# The worst delay between neighbouring shots, inferred from a temperature trace

## The problem

A 100 keV electron beam writes subfields on a gallium arsenide wafer. Their centres form a square grid of pitch $r$ = 500 µm. One compact shot of charge $Q$ = 1 nC strikes the centre of a subfield at time $t=0$, and a thermometer records the surface temperature rise $\Delta T$ at the centre of a neighbouring subfield. The readings below are made for this exercise and rounded as data are. The parameters inferred from them therefore describe a model substrate and are not measured properties of gallium arsenide.

| Delay $t_i$ (ms) | Rise $\Delta T_i$ (mK) |
|---|---|
| 0.5 | 14.5 |
| 0.7 | 30.2 |
| 1.0 | 47.5 |
| 2.0 | 51.7 |
| 4.0 | 30.8 |
| 8.0 | 14.7 |

Each of the $N=6$ readings has an independent Gaussian error in $\ln\Delta T$, rounding included, with standard deviation $s$ = 2 %. The delays are taken as free of error.

The *worst delay* $t_*$ is the delay at which the earlier shot heats the neighbouring centre most strongly. Your task is to find it, together with the maximum rise, the thermal parameters of the substrate and the uncertainty of each.

The model has four premises.

1. The substrate fills the half-space $z>0$ and starts at a uniform temperature.
2. Heat moves by Fourier conduction, with constant conductivity $\lambda$ and constant heat capacity per volume $\rho c$ (density times specific heat). The diffusivity is $\kappa=\lambda/(\rho c)$.
3. No heat crosses the surface after the shot.
4. The shot releases its heat $E$ instantaneously at one point of the surface.

An assumed fraction $\eta$ = 0.8 of the beam energy becomes heat. With electron energy $W$ and elementary charge $q_e$, this gives $E=\eta WQ/q_e$ = 80 µJ.

## Step 1. The forward model

> **Predict.** Heat $E$ is released once inside an infinite solid and once on the insulated surface of a half-space. How do the rises compare at equal distance and time?

At distance $R$ from the source, the heat equation $\partial_t\Delta T=\kappa\nabla^2\Delta T$ is solved by the Gaussian $(4\pi\kappa t)^{-3/2}\exp[-R^2/(4\kappa t)]$, whose integral over all space is 1. The Gaussian is even in $z$, so it carries no flux through $z=0$ and meets premise 3. Half of its integral lies in $z>0$. For the half-space to hold all of $E$, the rise must be twice that of the infinite solid:

$$\Delta T(R,t)=\frac{2E}{\rho c\,(4\pi\kappa t)^{3/2}}\exp\left(-\frac{R^2}{4\kappa t}\right).\tag{1}$$

The thermometer is at $R=r$.

## Step 2. The maximum

> **Predict.** If $\kappa$ doubles at fixed $\rho c$, what happens to the time of the maximum, and what happens to its height?

The logarithmic derivative of (1) is

$$\frac{\partial\ln\Delta T}{\partial t}=-\frac{3}{2t}+\frac{r^2}{4\kappa t^2}.$$

It changes sign once, from positive to negative, so there is a single maximum, at

$$t_*=\frac{r^2}{6\kappa}.\tag{2}$$

At that time the exponent in (1) is $-3/2$ and $4\pi\kappa t_*=2\pi r^2/3$. With $e$ the base of natural logarithms,

$$\Delta T_{\max}=\left(\frac{3}{2\pi e}\right)^{3/2}\frac{2E}{\rho c\,r^3}.\tag{3}$$

The factor $(3/2\pi e)^{3/2}$, with $2\pi e$ in the denominator, is 0.0736. Doubling $\kappa$ halves the worst delay and leaves the height unchanged: $\kappa$ enters (1) through the product $\kappa t$, so it rescales the time axis.

## Step 3. What the readings can determine

> **Predict.** Equation (1) contains $r$, $\kappa$, $E$ and $\rho c$. How many combinations of them can one trace fix?

Divide (1) by (3) and put $u=t/t_*$:

$$\frac{\Delta T}{\Delta T_{\max}}=f(u)=u^{-3/2}\exp\left[\frac32\left(1-\frac1u\right)\right].\tag{4}$$

The shape $f$ contains no parameter. A trace therefore fixes two combinations, $t_*$ and $\Delta T_{\max}$. Doubling both $E$ and $\rho c$, for instance, changes no reading. To obtain $\kappa$ you must supply $r$, and to obtain $\rho c$ you must supply $r$ and $E$.

> **Predict.** Would more readings close to the top locate $t_*$ sharply?

With $v=\ln u$, equation (4) becomes

$$\ln f=\tfrac32\left(1-v-e^{-v}\right)=-\tfrac34v^2+O(v^3).$$

To this order, $\ln\Delta T$ stays within one standard deviation $s$ of its maximum for $|v|\le\sqrt{4s/3}$ = 0.16. A reading at the top has no first-order sensitivity to $t_*$, because the slope vanishes there. That sensitivity comes from the flanks.

## Step 4. Inverting the data

> **Predict.** Which function of $\Delta T$ and $t$ is linear in $1/t$?

Multiplying (1) by $t^{3/2}$ leaves a constant times an exponential in $1/t$. Choose reference units $t_0=1$ ms and $T_0=1$ mK, and define

$$x=\frac{t_0}{t},\qquad y=\ln\left[\frac{\Delta T}{T_0}\left(\frac{t}{t_0}\right)^{3/2}\right].$$

Equation (4) is then the straight line $y=a-bx$, whose coefficients give

$$t_*=\tfrac23\,b\,t_0,\qquad \ln\frac{\Delta T_{\max}}{T_0}=a-\frac32-\frac32\ln\frac{2b}{3}.\tag{5}$$

Every $y_i$ has the same standard deviation $s$, so the least-squares fit uses equal weights. Let a bar denote the mean over the readings, and let $S=\sum_i(x_i-\bar x)^2$. Setting the derivatives of $\sum_i(y_i-a+bx_i)^2$ with respect to $a$ and $b$ to zero gives

$$b=-\frac1S\sum_i(x_i-\bar x)\,y_i,\qquad a=\bar y+b\bar x.\tag{6}$$

| $x_i$ | $y_i$ | Residual $y_i-a+bx_i$ |
|---|---|---|
| 2.000 | 1.634 | 0.011 |
| 1.429 | 2.873 | -0.024 |
| 1.000 | 3.861 | 0.008 |
| 0.500 | 4.985 | 0.018 |
| 0.250 | 5.507 | -0.017 |
| 0.125 | 5.807 | 0.004 |

The data give $\bar x$ = 0.884, $\bar y$ = 4.111 and $S$ = 2.681, hence $b$ = 2.229 and $a$ = 6.081.

The sum of squared residuals divided by $s^2$ is $\chi^2$ = 3.6. For a correct straight-line model with independent Gaussian errors, $\chi^2$ has mean $N-2=4$ and standard deviation $\sqrt8$. The value found lies within one standard deviation of that mean.

Equation (5) now yields $t_*$ = 1.486 ms and $\Delta T_{\max}$ = 53.9 mK. Solving (2) and (3) for the thermal parameters gives

$$\kappa=\frac{r^2}{6t_*},\qquad \rho c=\left(\frac{3}{2\pi e}\right)^{3/2}\frac{2E}{r^3\Delta T_{\max}},\qquad \lambda=\left(\frac{3}{2\pi e}\right)^{3/2}\frac{E}{3r\,t_*\Delta T_{\max}}.\tag{7}$$

The model substrate has $\kappa$ = 28.0 mm²/s, $\rho c$ = 1.75 J/(cm³ K) and $\lambda$ = 49.0 W/(m K).

Where does the worst delay fall among the readings? The plot shows the six readings at $r$ = 500 µm and the fitted trace $\Delta T_{\max}f(t/t_*)$ on a logarithmic time axis. The trace rises steeply, decays more slowly and has its maximum at $t_*$ = 1.486 ms, in the gap between the readings at 1.0 ms and 2.0 ms, so the fit locates the top from the flanks.

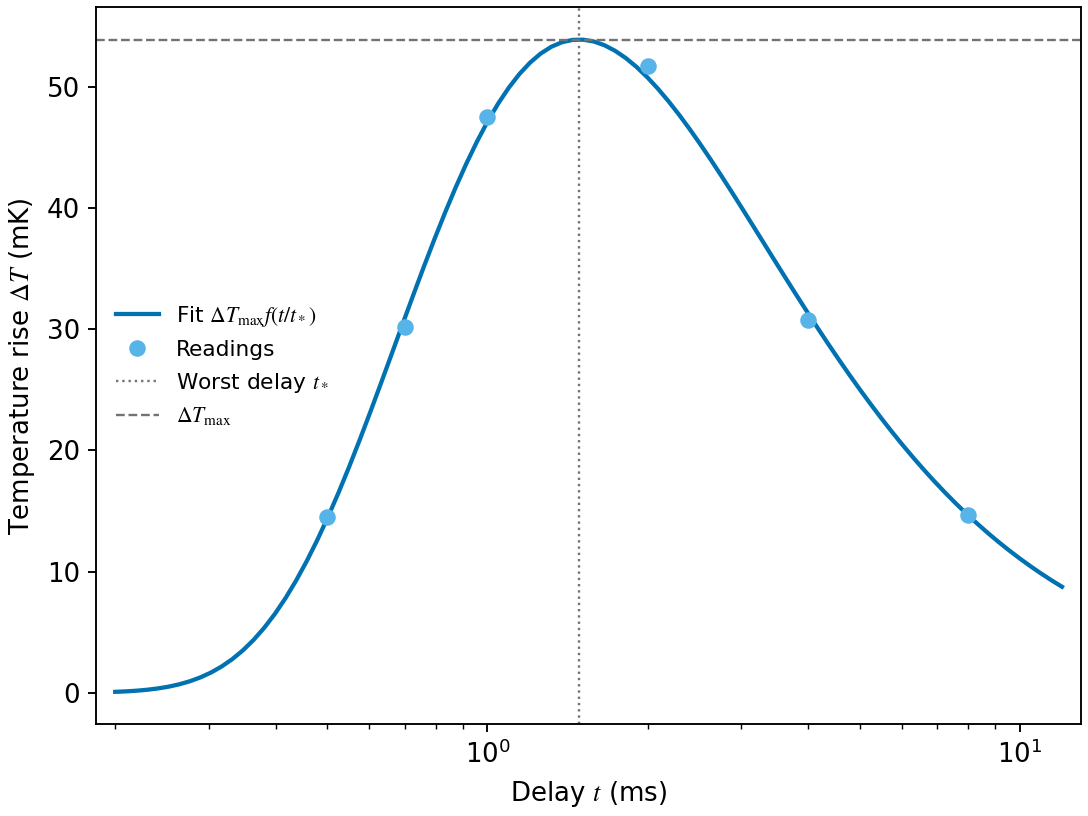

## Step 5. How the scatter carries through

Write $\delta$ for an estimate minus its true value, and keep terms of first order in the errors.

> **Predict.** Which of the six readings contributes most to the error of $t_*$?

By (6), errors $\delta y_i$ produce

$$\delta\bar y=\frac1N\sum_i\delta y_i,\qquad \delta b=-\frac1S\sum_i(x_i-\bar x)\,\delta y_i.\tag{8}$$

For independent errors the variances are $s^2/N$ and $s^2/S$. The covariance is proportional to $\sum_i(x_i-\bar x)=0$, so $\delta\bar y$ and $\delta b$ are uncorrelated.

Since $t_*\propto b$, the relative standard deviation of the worst delay is

$$s_t=\frac{s}{b\sqrt S},$$

which is 0.55 %. Reading $i$ supplies the fraction $(x_i-\bar x)^2/S$ of this variance. The earliest reading lies farthest from $\bar x$ and supplies the most, 46 %.

> **Predict.** Can the delays be chosen so that an error in the slope does not affect the inferred height?

Vary the second equation of (5), use $\delta a=\delta\bar y+\bar x\,\delta b$, and put $x_*=t_0/t_*=3/(2b)$:

$$\delta\ln\Delta T_{\max}=\delta\bar y+(\bar x-x_*)\,\delta b.$$

The two terms are uncorrelated, so the relative variance of the height is

$$s_T^2=s^2\left[\frac1N+\frac{(\bar x-x_*)^2}{S}\right].$$

The slope error drops out when the mean of $1/t_i$ equals $1/t_*$. Here $x_*$ = 0.673 and $s_T$ = 0.86 %, compared with the lower bound $s/\sqrt N$ = 0.82 %.

The conductivity in (7) contains the product $t_*\Delta T_{\max}$, and both factors depend on $\delta b$. Add their errors before squaring:

$$\delta\ln(t_*\Delta T_{\max})=\delta\bar y+\left(\bar x-\frac1{2b}\right)\delta b,\qquad s_P^2=s^2\left[\frac1N+\frac1S\left(\bar x-\frac1{2b}\right)^2\right].$$

The relative standard deviation of the product is $s_P$ = 1.1 %.

## Step 6. How calibration errors carry through

Let three further errors be independent of the scatter and of each other. Their relative standard deviations are $s_r$ = 1 % for the distance to the thermometer, $s_E$ = 5 % for the heat, and $s_g$ = 2 % for the gain of the thermometer.

> **Predict.** Which results does a wrong gain affect? And must $\lambda$, the product of $\kappa$ and $\rho c$, be less certain than both factors?

A wrong gain adds the same constant to every $y_i$. By (8) it leaves $b$, and hence $t_*$ and $\kappa$, unchanged, while it multiplies $\Delta T_{\max}$. Neither $r$ nor $E$ enters (5), which gives the delay and height at the thermometer's actual position. They enter through (7):

$$\delta\ln\kappa=2\,\delta\ln r-\delta\ln t_*,$$

$$\delta\ln(\rho c)=\delta\ln E-3\,\delta\ln r-\delta\ln\Delta T_{\max},$$

$$\delta\ln\lambda=\delta\ln E-\delta\ln r-\delta\ln(t_*\Delta T_{\max}).$$

Adding the independent variances gives the full result.

| Quantity | Estimate | Relative variance | Relative standard deviation |
|---|---|---|---|
| $t_*$ | 1.486 ms | $s_t^2$ | 0.55 % |
| $\Delta T_{\max}$ | 53.9 mK | $s_T^2+s_g^2$ | 2.2 % |
| $\kappa$ | 28.0 mm²/s | $s_t^2+4s_r^2$ | 2.1 % |
| $\rho c$ | 1.75 J/(cm³ K) | $s_T^2+s_g^2+s_E^2+9s_r^2$ | 6.2 % |
| $\lambda$ | 49.0 W/(m K) | $s_P^2+s_g^2+s_E^2+s_r^2$ | 5.6 % |

The conductivity has a smaller relative error than $\rho c$, because a distance error moves $\kappa$ and $\rho c$ in opposite directions and partly cancels in their product. The distance supplies the largest term for $\kappa$, and the heat supplies the largest term for $\rho c$ and $\lambda$. More readings would reduce neither of these terms.

## Step 7. A shot of finite size

Replace the point in premise 4 by an initial heat density proportional to $\exp[-R^2/(2\sigma^2)]$ in $z>0$, with the same $E$ and an assumed width $\sigma$ = 20 µm.

> **Predict.** Does the wider source lower the maximum at the neighbour, or move it?

This initial profile is the point solution (1) at the time $t_\sigma=\sigma^2/(2\kappa)$, here 7.1 µs. The later rise is therefore $\Delta T(r,t+t_\sigma)$. Provided $t_\sigma<t_*$, the maximum keeps the height (3) and arrives at $r^2/(6\kappa)-t_\sigma$.

A fit that ignores the shift is biased. To first order in $t_\sigma/t_i$, the logarithmic derivative of Step 2 gives

$$\delta y_i=\frac{3t_\sigma}{2t_i}\left(\frac{t_*}{t_i}-1\right).$$

Inserting this in (8) gives $\delta b/b$ = −0.99 %, which exceeds $s_t$ in magnitude. The point-source fit thus underestimates $r^2/(6\kappa)$ and overestimates $\kappa$. For this extended source the corrected worst delay is $t_*(1-\delta b/b)-t_\sigma$ = 1.493 ms.

## Step 8. The write order

Return to point shots and the estimates of Step 4. Let the beam deliver one shot per subfield, one every $p$ = 0.25 ms. The heat equation is linear, so the contributions of earlier shots add. An adjacent subfield written $n$ steps earlier contributes $\Delta T_{\max}f(np/t_*)$ at the moment of the new shot.

> **Predict.** Which contributes more, an adjacent subfield written one step earlier or one written several steps earlier?

Since $f$ has a single maximum, the worst $n$ is one of the two integers on either side of $t_*/p$ = 5.94. Evaluating both gives $n$ = 6, with a contribution of 53.9 mK. The adjacent subfield written one step earlier contributes 0.47 mK.

The equation $f(u)=1/2$ has the roots $u$ = 0.436 and $u$ = 3.14. A neighbour's contribution therefore exceeds half the maximum for delays between 0.649 ms and 4.66 ms, that is, for $n$ from 3 to 18.

In a raster of $M$ subfields per row, with every row written in the same direction, the adjacent subfield in the previous row was written $M$ steps earlier. In this model its contribution is greatest for rows of 6 subfields, and among longer rows it falls below half the maximum once $M$ exceeds 18.